# Saturation on random hydroxyls as continuum adsorption

**Lecturer:** Take one long pulse of tetrakis(dimethylamido)titanium on silica that carries fewer than 1 OH per nm². The model has five premises.

- Hydroxyls are points placed independently and uniformly, with a Poisson-distributed number of mean density $c$.
- A bound precursor is a disc of diameter $s$ centred on one hydroxyl.
- Two discs may not overlap, so their centres must be at least $s$ apart.
- Binding is irreversible, and bound discs do not move.
- Every hydroxyl is attempted at the same rate $k$, independently of the others. An attempt succeeds if the hydroxyl is empty and no bound centre lies within $s$.

The pulse is saturated when every hydroxyl is either occupied or blocked. Call the density of bound discs at that point $n_{\rm sat}(c)$.

**Student:** And the continuum problem you want to compare it with?

**Lecturer:** There the surface has no sites. Discs of the same diameter arrive at uniformly random points as a Poisson process, and each one sticks unless it would overlap a disc already bound. Let $\tau$ be the mean number of attempts per area so far, failed ones included, and $\rho(\tau)$ the density of bound discs. The claim is

$$n_{\rm sat}(c)=\rho(c),\qquad n_{\rm sat}=c-\frac{\pi s^2}{2}c^2+O(c^3).$$

**Student:** A disc of diameter $s$ has area $\pi s^2/4$. Why does $\pi s^2$ appear?

**Lecturer:** Because the condition concerns centres. A bound disc forbids other centres within distance $s$, which is a region of area $A=\pi s^2$. I write $D(x)$ for that region around $x$. To avoid edges, both problems live on a periodic square of area $\Omega$ and side larger than $4s$.

## First derivation: shuffle the sites, then count clusters

**Student:** The two processes look different to me. A hydroxyl can be attempted many times, while a point of the continuum is never hit twice.

**Lecturer:** Follow one hydroxyl. If its first attempt succeeds, it is occupied for good. If the first attempt fails, a bound centre lies within $s$, and that centre never leaves, so all later attempts fail too. The first attempt therefore decides the fate of each hydroxyl, and repeats can be deleted.

**Student:** That leaves a list of first attempts. In what order?

**Lecturer:** The first-attempt times are independent and identically distributed, and they do not depend on position. So the order is a uniformly random shuffle. Given $N$ hydroxyls, the saturated layer is built as follows: take $N$ independent uniform points one after another, and keep each point that is at least $s$ from all points kept before.

Now read that sentence again as a description of the continuum after $N$ attempts. It is the same procedure. The number $N$ is Poisson with mean $c\Omega$ for the hydroxyls, and Poisson with mean $\tau\Omega$ for the attempts. Setting $\tau=c$ makes the two distributions of bound layers identical, so $n_{\rm sat}(c)=\rho(c)$.

**Student:** I'd like a case where I can count both sides myself.

**Lecturer:** Change the exclusion rule for a moment. Divide the surface into cells of area $a$, and let a bound molecule block its own cell and nothing else. At saturation a cell holds one molecule if it contains at least one site, which has probability $1-e^{-ac}$. Hence $n_{\rm sat}=(1-e^{-ac})/a$. In the continuum an attempt succeeds if its cell has had no earlier attempt, so $d\rho/d\tau=e^{-a\tau}$ and $\rho(c)=(1-e^{-ac})/a$. The two sides agree.

**Student:** Fine. Back to discs: where does the series come from?

**Lecturer:** From small groups of hydroxyls. For a set $S$ of hydroxyls, let $J(S)$ be the mean number occupied when $S$ alone is filled in random order. Averaging over the Poisson number and the positions gives

$$n_{\rm sat}\,\Omega=e^{-c\Omega}\sum_{N\ge 0}\frac{c^N}{N!}\int J(\{x_1,\dots,x_N\})\,dx_1\cdots dx_N .$$

Expand $e^{-c\Omega}$ and collect powers of $c$:

$$n_{\rm sat}\,\Omega=\sum_{P\ge1}\frac{c^P}{P!}\int w_P\,dx_1\cdots dx_P,\qquad w_P=\sum_{S\subseteq\{1,\dots,P\}}(-1)^{P-|S|}J(S).$$

Call two hydroxyls linked if they are closer than $s$.

- **One hydroxyl.** $J=1$, so $w_1=1$, and the integral is $\Omega$.
- **Two hydroxyls.** If they are not linked, $J=2$ and $w_2=2-2=0$. If they are linked, $J=1$ and $w_2=1-2=-1$. The integral is $-\Omega A$.

Dividing by $\Omega$ gives $c-\tfrac12Ac^2$ to second order.

**Student:** Each disc blocks an area $A$, and there are about $c$ discs per area. Why isn't the loss $Ac^2$?

**Lecturer:** A linked pair loses one molecule, not two: the hydroxyl attempted first is occupied. The density of linked pairs is $\tfrac12Ac^2$, because $Ac^2$ counts every pair from both ends.

**Student:** Then show me that the method survives the next order, where a blocked hydroxyl can spare its neighbour.

**Lecturer:** For three hydroxyls, $w_3=J(123)-J(12)-J(13)-J(23)+3$.

- **No link, or one link.** With no link, $w_3=3-6+3=0$. With one link, $w_3=2-(1+2+2)+3=0$.
- **All three linked.** One is occupied, so $w_3=1-3+3=1$.
- **A chain.** The middle hydroxyl is linked to both ends, and the ends are not linked. With probability $1/3$ the middle one comes first and one molecule binds. Otherwise an end comes first, the middle is blocked, and both ends bind. So $J=\tfrac13\cdot1+\tfrac23\cdot2=\tfrac53$, and $w_3=\tfrac53-(1+1+2)+3=\tfrac23$.

We need the probability $q$ that two uniform points in a disc of radius $s$ are closer than $s$. Two discs of radius $s$ with centres a distance $r\le 2s$ apart overlap in the area

$$O(r)=2s^2\arccos\frac{r}{2s}-\frac r2\sqrt{4s^2-r^2}.$$

Therefore $qA^2=\int_0^s2\pi r\,O(r)\,dr$. Put $r=2s\cos(\beta/2)$. Then $O=s^2(\beta-\sin\beta)$ and $r\,dr=-s^2\sin\beta\,d\beta$, so

$$qA^2=2\pi s^4\int_{2\pi/3}^{\pi}(\beta-\sin\beta)\sin\beta\,d\beta
=2\pi s^4\left[\left(\frac{2\pi}{3}-\frac{\sqrt3}{2}\right)-\left(\frac{\pi}{6}-\frac{\sqrt3}{8}\right)\right].$$

The bracket equals $\pi/2-3\sqrt3/8$, which gives

$$q=1-\frac{3\sqrt3}{4\pi}.$$

Triangles contribute $\Omega A^2q$. Chains contribute $3(1-q)\cdot\tfrac23\Omega A^2$, since any of the three labels can be the middle. Their sum is $\Omega B$ with

$$B=A^2(2-q)=A^2\left(1+\frac{3\sqrt3}{4\pi}\right),$$

and so

$$n_{\rm sat}=c-\frac A2c^2+\frac B6c^3+O(c^4).$$

## Second derivation: rate equations for open places

**Student:** Everything so far rests on the shuffle. Suppose I don't accept it.

**Lecturer:** Then follow the pulse in time and never mention the order. Call a hydroxyl open if it is empty and has no bound centre within $s$. Let $f_m(x_1,\dots,x_m;t)$ be the joint density of finding open hydroxyls at $m$ distinct points. Write $U_m$ for the union of $D(x_1),\dots,D(x_m)$.

Such a group is lost in two ways. One of its own members is attempted and becomes occupied, at total rate $mk$. Or another open hydroxyl at $y$ inside $U_m$ becomes occupied and blocks a member. Hence

$$\frac{\partial f_m}{\partial t}=-mk f_m-k\int_{U_m}f_{m+1}(x_1,\dots,x_m,y;t)\,dy,\qquad f_m(0)=c^m,\qquad \frac{dn}{dt}=kf_1 .$$

The initial value is the joint density of $m$ points of a Poisson pattern.

**Student:** And in the continuum?

**Lecturer:** Let $\varphi_m(x_1,\dots,x_m;\tau)$ be the probability that no bound centre lies within $s$ of any of the $m$ points. This is spoiled when a disc sticks at some $y$ in $U_m$, which requires that $y$ is itself free:

$$\frac{\partial\varphi_m}{\partial\tau}=-\int_{U_m}\varphi_{m+1}(x_1,\dots,x_m,y;\tau)\,dy,\qquad\varphi_m(0)=1,\qquad\frac{d\rho}{d\tau}=\varphi_1 .$$

**Student:** The first set has an extra term $-mkf_m$. They don't match.

**Lecturer:** That term is the using-up of hydroxyls, and a change of variables absorbs it. Set

$$\tau=c\,(1-e^{-kt}),\qquad f_m=(c\,e^{-kt})^m\,g_m(\tau).$$

Since $d\tau/dt=k\,c\,e^{-kt}$, the left side becomes

$$\frac{\partial f_m}{\partial t}=-mkf_m+k\,(c\,e^{-kt})^{m+1}\frac{\partial g_m}{\partial\tau}.$$

The term $-mkf_m$ cancels on both sides. What remains is $\partial g_m/\partial\tau=-\int_{U_m}g_{m+1}\,dy$ with $g_m(0)=1$, the continuum equations.

**Student:** That is an infinite chain of equations. Could it have two solutions, one for each problem?

**Lecturer:** Not with values between 0 and 1. The $\varphi_m$ are probabilities. The $g_m$ also lie in that range, because an open hydroxyl has never been attempted, and unattempted hydroxyls have joint density $(c\,e^{-kt})^m$. Let $\delta_m=g_m-\varphi_m$, so $|\delta_m|\le1$. The area of $U_m$ is at most $mA$. Integrating the chain $j$ times gives

$$|\delta_m(\tau)|\le\frac{m(m+1)\cdots(m+j-1)}{j!}(A\tau)^j .$$

For fixed $m$ the fraction grows as a power of $j$, so the bound tends to zero as $j\to\infty$ when $A\tau<1$. Hence $g_m=\varphi_m$ up to $A\tau=\tfrac12$. Restarting from there with equal values extends this step by step to every $\tau$.

Finally, $dn/dt=kf_1=k\,c\,e^{-kt}\varphi_1$ means $dn/d\tau=\varphi_1=d\rho/d\tau$. Both densities start at zero, so

$$n(t)=\rho\big(c\,(1-e^{-kt})\big).$$

As $t\to\infty$ this becomes $n_{\rm sat}=\rho(c)$. The equation also covers unsaturated pulses.

**Student:** You still owe me the series by this route.

**Lecturer:** Use $0\le\varphi_m\le1$ repeatedly. For two points,

$$1-|U_2|\tau\le\varphi_2\le1-|U_2|\tau+3(A\tau)^2 .$$

The left part follows from $\partial\varphi_2/\partial\tau\ge-|U_2|$. The right part follows from $\partial^2\varphi_m/\partial\tau^2\le m(m+1)A^2$, taken for two points. Insert both into $d\varphi_1/d\tau=-\int_{D(x)}\varphi_2\,dy$. The linear term needs

$$\int_{D(x)}|D(x)\cup D(y)|\,dy=\int_{D(x)}\big(A+A-O(|x-y|)\big)\,dy=(2-q)A^2=B .$$

So

$$-A+B\tau-3\tau^2A^3\le\frac{d\varphi_1}{d\tau}\le-A+B\tau .$$

Integrating twice, with $\varphi_1(0)=1$ and $\rho(0)=0$, gives

$$c-\frac A2c^2+\frac B6c^3-\frac{A^3}{4}c^4\;\le\;n_{\rm sat}\;\le\;c-\frac A2c^2+\frac B6c^3 .$$

The coefficients match those from the clusters, and the remainder is now bounded.

## Numbers for the pulse

**Student:** Then put in numbers. How many titanium atoms bind?

**Lecturer:** In the model one disc carries one titanium atom, so $n_{\rm sat}$ is the titanium density after the pulse. Take an assumed disc diameter $s=$ 0.7 nm, which gives $A=$ 1.54 nm². The entries below are the model's densities, all in nm⁻².

| Hydroxyls $c$ | Two terms, $c-\tfrac12Ac^2$ | Lower bound on $n_{\rm sat}$ | Upper bound on $n_{\rm sat}$ |
|---|---|---|---|
| 0.1 | 0.09230 | 0.09277 | 0.09286 |
| 0.2 | 0.1692 | 0.1722 | 0.1737 |
| 0.4 | 0.2768 | 0.2892 | 0.3126 |

**Student:** In every row the two-term value falls below the lower bound. So is "under 1 OH per nm²" enough to call the sites sparse?

**Lecturer:** The density alone does not decide it. The expansion parameter is $Ac=\pi s^2c$, the mean number of other hydroxyls within $s$ of a given one. Doubling $c$ multiplies the gap between the bounds, $A^3c^4/4$, by 16. The mapping $n_{\rm sat}(c)=\rho(c)$ needs no small parameter; the truncated series does.

The two bounds on $n_{\rm sat}$ nearly coincide at small $c$ and spread apart as the hydroxyls become denser. They are plotted here against $c$ together with the two-term value, with the disc diameter held at $s=$ 0.7 nm. The two-term curve bends away below both bounds, so the third-order term is already needed where the bounds are still close together.

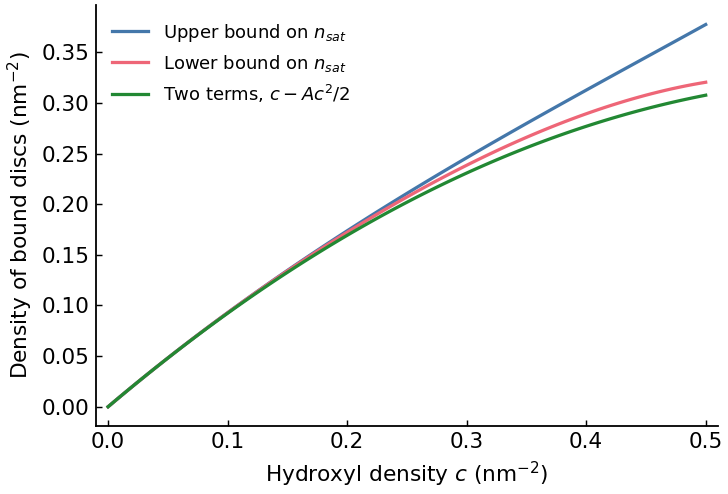

## What each route assumes

**Student:** Which premises do the two derivations share?

**Lecturer:** Both use a Poisson pattern of hydroxyls, one hydroxyl per disc, a sharp exclusion distance $s$, and irreversible binding without motion. Both also use the same overlap area $O(r)$ for the third-order coefficient.

**Student:** And where do they differ?

**Lecturer:** In what they ask of the attempts.

- **The shuffle** needs first-attempt times that are independent, identically distributed, free of ties and independent of position. They need not be exponential. It also needs every hydroxyl to be attempted eventually. It delivers the whole distribution of saturated layers, but says nothing about how coverage depends on pulse time until the law of those times is given.
- **The rate equations** need a constant attempt rate $k$, the same for all hydroxyls, in the form written here. Their uniqueness step uses the fact that all $g_m$ and $\varphi_m$ lie between 0 and 1. They deliver the density throughout the pulse and the bounds on the series.

**Student:** Suppose the precursor pressure drifts during the pulse, so that $k$ depends on time?

**Lecturer:** The shuffle is unaffected, provided $\int_0^\infty k\,dt$ diverges so that every hydroxyl is attempted. In the rate equations, replace $kt$ by $\int_0^t k(t')\,dt'$. The same cancellation follows, and under that proviso $\tau$ again ends at $c$. Both routes return $n_{\rm sat}(c)=\rho(c)$.